\section*{The unresolved input window of a mutual-exclusion element}

\subsection*{Problem}

Two input ports of an asynchronous router compete for one output port. A mutual-exclusion element, made of two cross-coupled NAND gates and an output filter, grants the port to one of them. Gate $i$ receives request $i$ and the output of the other gate $j$. The gate outputs $u_1,u_2$ are measured from mid-supply, so the rails lie at $\pm h$ with $h=V_{DD}/2$. The element is described by the model
\begin{equation}\label{eq:model}
C\frac{du_i}{dt}=
\begin{cases}
G\,(h-u_i), & \text{request $i$ low},\\
G\,[-\phi(u_j)-u_i], & \text{request $i$ high},
\end{cases}
\end{equation}
where $\phi(u)=Au$ in the linear range $|u|\le h/A$, and $\phi(u)=\pm h$, with the sign of $u$, outside it. The assumed parameters are the supply $V_{DD}=1\,\mathrm{V}$, the node capacitance $C=2\,\mathrm{fF}$, the output conductance $G=0.1\,\mathrm{mA/V}$ and the gain $A=4$. The filter does not load the nodes. It grants port 1 or port 2 when the state $x=(u_1,u_2)$ lies in the valid region
\begin{equation}\label{eq:regions}
R_1=\{u_1\le -V_g,\ u_2\ge V_g\}\quad\text{or}\quad R_2=\{u_1\ge V_g,\ u_2\le -V_g\},
\end{equation}
with an assumed level $V_g=0.1\,\mathrm{V}$. These values satisfy $A>1$ and $0<V_g<h/A$.

Before each contest both requests are low and both nodes rest at $+h$. Each request rises as a step and stays high. The input timing $s$ is the arrival time of request 2 minus that of request 1, and the time $t$ is counted from the later request. Contests occur at the rate $\nu=1.0 \times 10^{8}\,\mathrm{s^{-1}}$, with $s$ uniformly distributed over $[-S,S]$ and $S=100\,\mathrm{ps}$. A timing is \emph{unresolved} at time $t$ if the state $x(t,s)$ lies in neither valid region. The window $W(t)$ is the total length of the unresolved timings in $[-S,S]$.

\begin{enumerate}
\item[(a)] Take any circuit whose equations have Lipschitz constant $L$, whose state at $t=0$ varies with $s$ at a rate of at most $K$, and whose valid regions are a distance $\Delta v$ apart. Bound $W(t)$ from below, and show that the decision time has no upper bound if both outcomes occur.
\item[(b)] Find $L$, $K$ and $\Delta v$ for the model, and evaluate the bound at a deadline $t_d=100\,\mathrm{ps}$.
\item[(c)] Sharpen the bound for the model. Compare both bounds with the model's window at $25\,\mathrm{ps}$, at $50\,\mathrm{ps}$ and at $t_d$.
\item[(d)] Find the mean interval between contests that miss the deadline, and the wait needed to raise that interval to $M_0=1.0 \times 10^{9}\,\mathrm{s}$.
\end{enumerate}

\subsection*{Solution, part (a): the general bound}

\paragraph{On what the constants refer to.}
Let $x$ be the vector of node voltages of any circuit. One norm $\|\cdot\|$ is fixed and serves for all three constants. The premises are the following.
\begin{enumerate}
\item[P1.] For all $t\ge0$ the state obeys $dx/dt=f(x)$, with the same $f$ for every timing, and $\|f(x)-f(y)\|\le L\|x-y\|$ on a set that contains the trajectories. The unit of $L$ is $\mathrm{s^{-1}}$.
\item[P2.] The state latched at $t=0$ satisfies $\|x(0,s)-x(0,s')\|\le K|s-s'|$ for $s,s'$ in $[-S,S]$. The unit of $K$ is $\mathrm{V/s}$.
\item[P3.] The regions $R_1$ and $R_2$ are closed, and $\|x-y\|\ge\Delta v>0$ for every $x$ in $R_1$ and $y$ in $R_2$.
\item[P4.] At the time $t$ considered, $x(t,S)$ lies in $R_1$ and $x(t,-S)$ lies in $R_2$.
\end{enumerate}
The fourth premise cannot be dropped: a circuit that rests in $R_1$ whatever the timing satisfies the first three and has $W=0$.

\paragraph{On where the exponential comes from.}
No linearisation about an equilibrium is needed. Let $\delta(t)=\|x(t,s)-x(t,s')\|$ be the distance between two trajectories. Integrate the circuit equation for each, subtract, and apply the triangle inequality and P1:
\begin{equation}\label{eq:integral}
\delta(t)\le\delta(0)+L\int_0^t\delta(t')\,dt'\equiv\Phi(t).
\end{equation}
Since $d\Phi/dt=L\delta\le L\Phi$, the product $\Phi e^{-Lt}$ does not increase, and so $\delta(t)\le\Phi(t)\le\delta(0)e^{Lt}$. This is Gr\"onwall's inequality. With P2 it becomes
\begin{equation}\label{eq:gronwall}
\|x(t,s)-x(t,s')\|\le K e^{Lt}\,|s-s'|.
\end{equation}
At each finite time the state is therefore a continuous function of the timing, and it moves by at most $Ke^{Lt}$ volts per second of timing shift.

\paragraph{On why a whole interval is unresolved.}
The outcome need not be a monotonic function of $s$, so the edges of the window have to be chosen with care. Fix $t$. By continuity and P3, the timings that lead to $R_2$ form a closed subset of $[-S,S]$, and by P4 it is not empty. Let $s_2$ be its largest member. The timings above $s_2$ that lead to $R_1$ also form a closed set, which contains $S$. Let $s_1$ be its smallest member.

A timing strictly between $s_2$ and $s_1$ does not lead to $R_2$, because it exceeds $s_2$, and does not lead to $R_1$, because it is below $s_1$. The whole open interval is unresolved. Its two ends lie in different valid regions, so P3 and \eqref{eq:gronwall} give
\begin{equation}
\Delta v\le\|x(t,s_1)-x(t,s_2)\|\le Ke^{Lt}(s_1-s_2).
\end{equation}
Since $W(t)\ge s_1-s_2$,
\begin{equation}\label{eq:bound}
W(t)\ge W_L(t)\equiv\frac{\Delta v}{K}\,e^{-Lt}.
\end{equation}
The prefactor has the unit $\mathrm{V/(V/s)}=\mathrm{s}$, and $Lt$ is a pure number.

\paragraph{On the step from a window to an unbounded delay.}
Define the decision time $T(s)$ as the earliest time from which the state stays in one valid region, with $T=\infty$ if there is none. Suppose that the timings $S$ and $-S$ settle in $R_1$ and $R_2$ by some time $t_0$. Then P4 holds at every $t\ge t_0$. For each such $t$ the right side of \eqref{eq:bound} is positive, so an interval of timings has $T(s)>t$. No finite number bounds $T$: a circuit that meets P1 to P3 and settles to both outcomes has no bounded decision time.

\paragraph{On whether the bound can be raised.}
Consider the one-node circuit $dx/dt=Lx$ with $x(0,s)=Ks$, valid regions $x\ge\Delta v/2$ and $x\le-\Delta v/2$, and $S\ge\frac12\,\Delta v/K$. Its state is $Kse^{Lt}$, which is unresolved for $|s|<\frac12(\Delta v/K)e^{-Lt}$. Its window equals $W_L$. No larger lower bound follows from $L$, $K$ and $\Delta v$ alone.

\paragraph{On bias, disturbances and filters.}
The proof uses no symmetry, so it covers an element biased in favour of one port. A disturbance added to $f$ for $t\ge0$, if it is the same function of $t$ for all timings, cancels in the difference of two trajectories. Hence \eqref{eq:bound} holds for each such waveform under which P4 is met and the trajectories stay in the set of P1.

Next let a static filter form an output from $x$ with Lipschitz constant $\Gamma$, and let its two closed sets of valid outputs be a distance $D$ apart. The states that produce them are at least $D/\Gamma$ apart, so \eqref{eq:bound} holds with $D/\Gamma$ in place of $\Delta v$. The gain of the filter enters the prefactor and leaves the exponent unchanged. Stages with dynamics of their own can be included in $x$. If the enlarged circuit meets the premises, the bound holds with its constants.

\subsection*{Part (b): the constants of the element}

\paragraph{On the origin of time.}
Counting $t$ from the later request puts all dependence on $s$ into the initial state. For $t\ge0$ both requests are high, and \eqref{eq:model} reads
\begin{equation}\label{eq:auto}
\tau\frac{du_1}{dt}=-u_1-\phi(u_2),\qquad
\tau\frac{du_2}{dt}=-u_2-\phi(u_1),
\end{equation}
with $\tau=C/G=20\,\mathrm{ps}$. These equations do not contain $s$, as P1 requires. We use the norm $\|x\|=|u_1|+|u_2|$.

\paragraph{On $L$, although the characteristic has corners.}
The function $\phi$ is continuous with slope $A$ or $0$, so $|\phi(u)-\phi(u')|\le A|u-u'|$ for any two voltages. For two states that differ by $(\Delta u_1,\Delta u_2)$, the first rate in \eqref{eq:auto} differs by at most $(|\Delta u_1|+A|\Delta u_2|)/\tau$, and the second by at most $(|\Delta u_2|+A|\Delta u_1|)/\tau$. Adding them gives
\begin{equation}\label{eq:L}
L=\frac{A+1}{\tau}=\frac{4+1}{20\,\mathrm{ps}}=250\,\mathrm{ns^{-1}}.
\end{equation}
Equal shifts of both nodes within the linear range attain this value, so no smaller constant serves in P1.

\paragraph{On $K$, although the requests are steps.}
For $s\ge0$, request 1 rises at $t=-s$. Until $t=0$ node 2 stays at $h$, so $\phi(u_2)=h$ and node 1 relaxes from $h$ towards $-h$. The latched state is
\begin{equation}\label{eq:initial}
u_1(0,s)=-h+2h\,e^{-s/\tau},\qquad u_2(0,s)=h.
\end{equation}
For $s<0$ the nodes exchange roles and $|s|$ replaces $s$. The two branches meet at $s=0$, and along each the derivative with respect to $s$ has norm $(2h/\tau)e^{-|s|/\tau}$. Its largest value gives
\begin{equation}\label{eq:K}
K=\frac{V_{DD}}{\tau}=\frac{1\,\mathrm{V}}{20\,\mathrm{ps}}=50\,\mathrm{V/ns}.
\end{equation}
This is the largest discharge current, $GV_{DD}$, divided by $C$. The node capacitance keeps $K$ finite even for an input of zero rise time.

\paragraph{On $\Delta v$ and the fourth premise.}
By \eqref{eq:regions}, a state in $R_1$ and a state in $R_2$ differ by at least $2V_g$ at each node, with equality at the corners. Thus $\Delta v=4V_g=0.400\,\mathrm{V}$.

A trajectory cannot leave $R_1$ while both requests are high. On the edge $u_1=-V_g$ we have $\phi(u_2)\ge AV_g$, so $\tau\,du_1/dt\le-(A-1)V_g<0$. On the edge $u_2=V_g$ we have likewise $\tau\,du_2/dt\ge(A-1)V_g>0$. Both rates point inwards, and the same holds for $R_2$ by symmetry. By \eqref{eq:initial} the state is in $R_1$ already at $t=0$ if
\begin{equation}
s\ge\tau\ln\frac{V_{DD}}{h-V_g}=18.3\,\mathrm{ps}.
\end{equation}
The given $S$ exceeds this value, so P4 holds at every $t\ge0$.

\paragraph{On the size of the bound.}
The prefactor is $\Delta v/K=4V_g\tau/V_{DD}=8\,\mathrm{ps}$, and $Lt_d=25$. Therefore
\begin{equation}
W(t_d)\ge 8\,\mathrm{ps}\times e^{-25}=1.11 \times 10^{-10}\,\mathrm{ps}.
\end{equation}

\subsection*{Part (c): the bound and the model's window}

\paragraph{On why $L$ is not the regeneration rate.}
Introduce the difference $d=u_2-u_1$ and the mean $m=(u_1+u_2)/2$. With both nodes in the linear range, \eqref{eq:auto} separates into
\begin{equation}\label{eq:modes}
\frac{dd}{dt}=\lambda d,\qquad \frac{dm}{dt}=-Lm,\qquad
\lambda=\frac{A-1}{\tau}=150\,\mathrm{ns^{-1}}.
\end{equation}
A Lipschitz constant takes no account of sign. Here it is set by the decay of the mean, while the decision is made by the slower growth of the difference.

The decay can be taken out before the estimate is made. For two trajectories put $p=e^{t/\tau}(\Delta u_1,\Delta u_2)$. The terms $-u_i$ in \eqref{eq:auto} then drop out, and the slope bound on $\phi$ leaves $\|dp/dt\|\le(A/\tau)\|p\|$. The argument of \eqref{eq:integral} gives $\|p(t)\|\le\|p(0)\|e^{At/\tau}$, that is, $\delta(t)\le\delta(0)e^{\lambda t}$, inside and outside the linear range. The rest of the proof is unchanged, so
\begin{equation}\label{eq:sharp}
W(t)\ge W_\lambda(t)\equiv\frac{\Delta v}{K}\,e^{-\lambda t}.
\end{equation}
This exceeds $W_L$ by the factor $e^{2t/\tau}$, which is $2.20 \times 10^{4}$ at the deadline.

\paragraph{On the shape of the unresolved set.}
In the variables $w_1=-u_1$ and $w_2=u_2$, equations \eqref{eq:auto} become $\tau\,dw_i/dt=-w_i+\phi(w_j)$. Each rate is a nondecreasing function of the other variable, so Kamke's comparison theorem applies: initial states ordered in both components stay so ordered. Both $w_i(0,s)$ are nondecreasing in $s$, and hence so are both $w_i(t,s)$. For $s\ge0$ the order in $w_1$ is strict, because a difference in $w_1$ decays no faster than $e^{-t/\tau}$.

The timing $s=0$ keeps $u_1=u_2$ and is never resolved. With the symmetry between the ports, the unresolved set is therefore one interval $(-s_*,s_*)$, where $s_*$ is the timing that enters $R_1$ at time $t$. The window is $W=2s_*$.

\paragraph{On the approach to the linear range.}
For small $s>0$ the trajectory has three stages. In the first, both nodes lie above $h/A$ and both gates pull towards $-h$:
\begin{equation}
u_1=-h+2h\,e^{-(t+s)/\tau},\qquad u_2=-h+2h\,e^{-t/\tau}.
\end{equation}
The difference decays during this stage. Node 1 reaches $h/A$ at $t=t_c-s$, provided that $s<t_c$, where
\begin{equation}
t_c=\tau\ln\frac{2}{1+1/A}=9.40\,\mathrm{ps}.
\end{equation}

In the second stage node 1 is in the linear range and node 2 is still above it. With $z=(t-t_c+s)/\tau$, the solution of \eqref{eq:auto} that joins the first stage is
\begin{equation}
\begin{aligned}
u_1&=-h+h\left(1+\frac1A\right)e^{-z},\\
u_2&=hA+h(A+1)\left(\frac{e^{s/\tau}}{A}-1-z\right)e^{-z}.
\end{aligned}
\end{equation}
The stage ends when $u_2=h/A$, at the smallest positive root $z_e$ of
\begin{equation}\label{eq:ze}
e^{s/\tau}=A(1+z_e)-(A-1)e^{z_e}.
\end{equation}
The time, the difference and the mean are then
\begin{equation}\label{eq:entry}
t_e=t_c-s+\tau z_e,\qquad
d_e=h\left(1+\frac1A\right)\left(1-e^{-z_e}\right),\qquad
m_e=\frac hA-\frac{d_e}{2}.
\end{equation}
Node 1 has stayed in the linear range if $m_e>0$.

\paragraph{On the moment of the grant.}
In the third stage \eqref{eq:modes} applies. Since $m>0$, node 2 is above $V_g$ by the time $u_1=m-d/2$ reaches $-V_g$. The grant therefore comes when
\begin{equation}\label{eq:grant}
\frac{d_e}{2}\,e^{\lambda(t-t_e)}-m_e\,e^{-L(t-t_e)}=V_g.
\end{equation}
It remains to check that the nodes stay in the linear range until then. Both $|u_i|$ are at most $m+d/2$, a sum of two positive exponentials and hence a convex function of time. It equals $h/A$ at $t_e$ and $d-V_g$ at the grant, so it suffices that $d-V_g\le h/A$ at the grant. For a given $t$, equations \eqref{eq:ze} to \eqref{eq:grant} determine $z_e$ and with it $s_*$.

\paragraph{On the prefactor at long times.}
As $s\to0$, equation \eqref{eq:ze} gives $z_e=s/\tau+O(s^2)$. Then $t_e\to t_c$ and $d_e/s\to Ke^{-t_c/\tau}$. The time to the grant grows without bound, so the second term of \eqref{eq:grant} tends to zero, and the condition becomes $Ks_*e^{-t_c/\tau}e^{\lambda(t-t_c)}=2V_g$. With $W=2s_*$, $\Delta v=4V_g$ and $\lambda+1/\tau=A/\tau$, the ratio of $W$ to
\begin{equation}\label{eq:asym}
W_\infty(t)=\frac{\Delta v}{K}\left(\frac{2}{1+1/A}\right)^{A}e^{-\lambda t}
\end{equation}
tends to 1 as $t\to\infty$. The sharpened bound thus has the model's exponent. The extra factor, $e^{At_c/\tau}=6.55$, arises in the first stage, where the difference decays at the rate $1/\tau$ although \eqref{eq:sharp} allows it to grow at the rate $\lambda$.

The table gives the two bounds, the window from \eqref{eq:ze} to \eqref{eq:grant}, and its asymptote. The conditions stated for the three stages are met in each row.
\begin{center}
\begin{tabular}{ccccc}
\hline
$t$ (ps) & $W_L$ (ps) & $W_\lambda$ (ps) & $W$ (ps) & $W_\infty$ (ps)\\
\hline
$25$ & $0.0154$ & $0.188$ & $1.21$ & $1.23$\\
$50$ & $2.98 \times 10^{-5}$ & $0.00442$ & $0.0290$ & $0.0290$\\
$100$ & $1.11 \times 10^{-10}$ & $2.45 \times 10^{-6}$ & $1.60 \times 10^{-5}$ & $1.60 \times 10^{-5}$\\
\hline
\end{tabular}
\end{center}
In every row $W_L<W_\lambda<W$.

The sharpened bound runs almost parallel to the model's window, below it by a factor that tends to $6.55$, while the general bound falls ever further behind because it decays at the rate $L$ instead of $\lambda$. The figure shows $W$, $W_\lambda$ and $W_L$ on a logarithmic scale from $t=25\,\mathrm{ps}$ to the deadline, for $A=4$, $\tau=20\,\mathrm{ps}$, $V_{DD}=1\,\mathrm{V}$ and $V_g=0.1\,\mathrm{V}$.

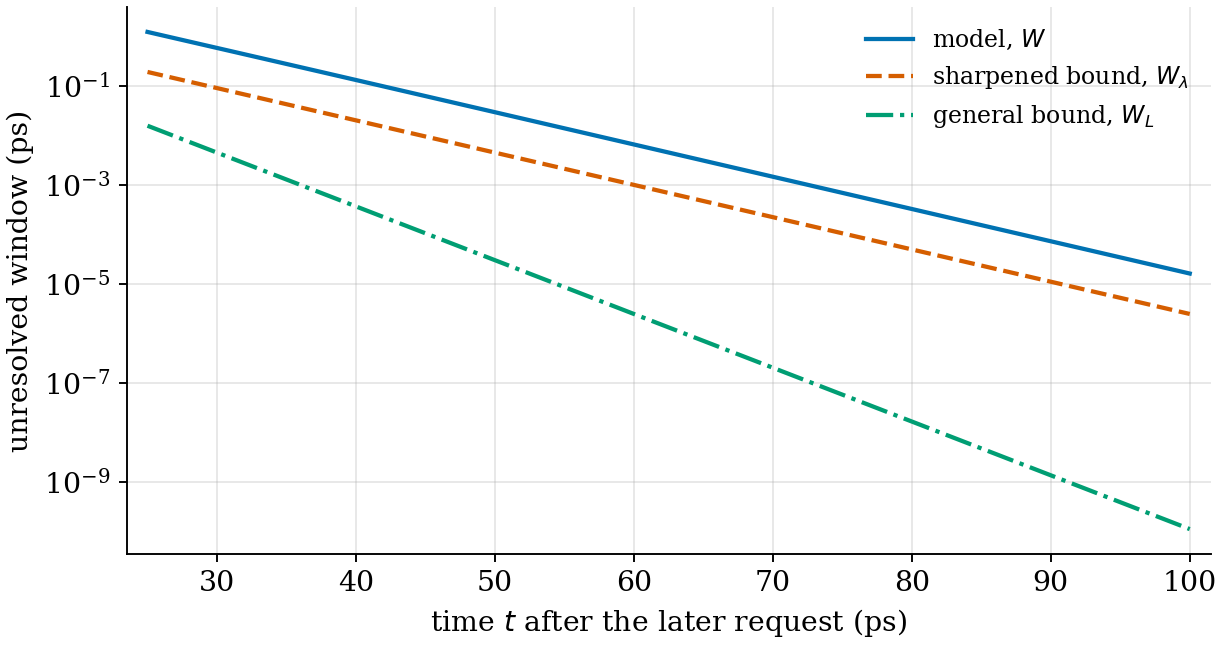

\subsection*{Part (d): missed deadlines}

\paragraph{On turning a width into a rate.}
A window becomes a probability through the distribution of timings. For the uniform distribution a contest is unresolved at time $t$ with probability $W(t)/(2S)$. Such contests occur at the rate $\nu W/(2S)$, and the mean interval between them is
\begin{equation}\label{eq:M}
M(t)=\frac{2S}{\nu W(t)}\le M_*e^{Lt},\qquad
M_*=\frac{2SK}{\nu\,\Delta v}=2.50 \times 10^{-7}\,\mathrm{s}.
\end{equation}
At the deadline the general bound gives $M\le 1.80 \times 10^{4}\,\mathrm{s}$. The sharpened bound, with $\lambda$ in place of $L$, gives $M\le 0.817\,\mathrm{s}$. The model's window gives $M=0.125\,\mathrm{s}$.

\paragraph{On the direction of the inequality.}
A lower bound on $W$ is an upper bound on $M$, so it yields a necessary wait. By \eqref{eq:M}, a mean interval of at least $M_0$ requires
\begin{equation}
t\ge\frac1L\ln\frac{M_0}{M_*}=\frac{35.9}{250\,\mathrm{ns^{-1}}}=144\,\mathrm{ps}.
\end{equation}
The sharpened bound raises the requirement to $240\,\mathrm{ps}$. The wait at which the asymptote \eqref{eq:asym} reaches the target is
\begin{equation}
t=\frac1\lambda\left(\ln\frac{M_0}{M_*}+A\ln\frac{2}{1+1/A}\right)=252\,\mathrm{ps},
\end{equation}
and each further factor of $10$ in $M_0$ adds $(\ln 10)/\lambda=15.4\,\mathrm{ps}$ to it.

\paragraph{On what an unbounded delay leaves possible.}
Because the valid regions cannot be left, $W(t)/(2S)$ is the probability that $T>t$. In the model it tends to zero exponentially, so the element decides with probability 1, and the mean decision time $\int_0^\infty W(t)\,dt/(2S)$ is finite. A router that waits for the grant therefore receives it after a finite mean delay. A router that reads the element at any fixed time $t$ finds it undecided with a probability of at least $\Delta v\,e^{-Lt}/(2SK)$.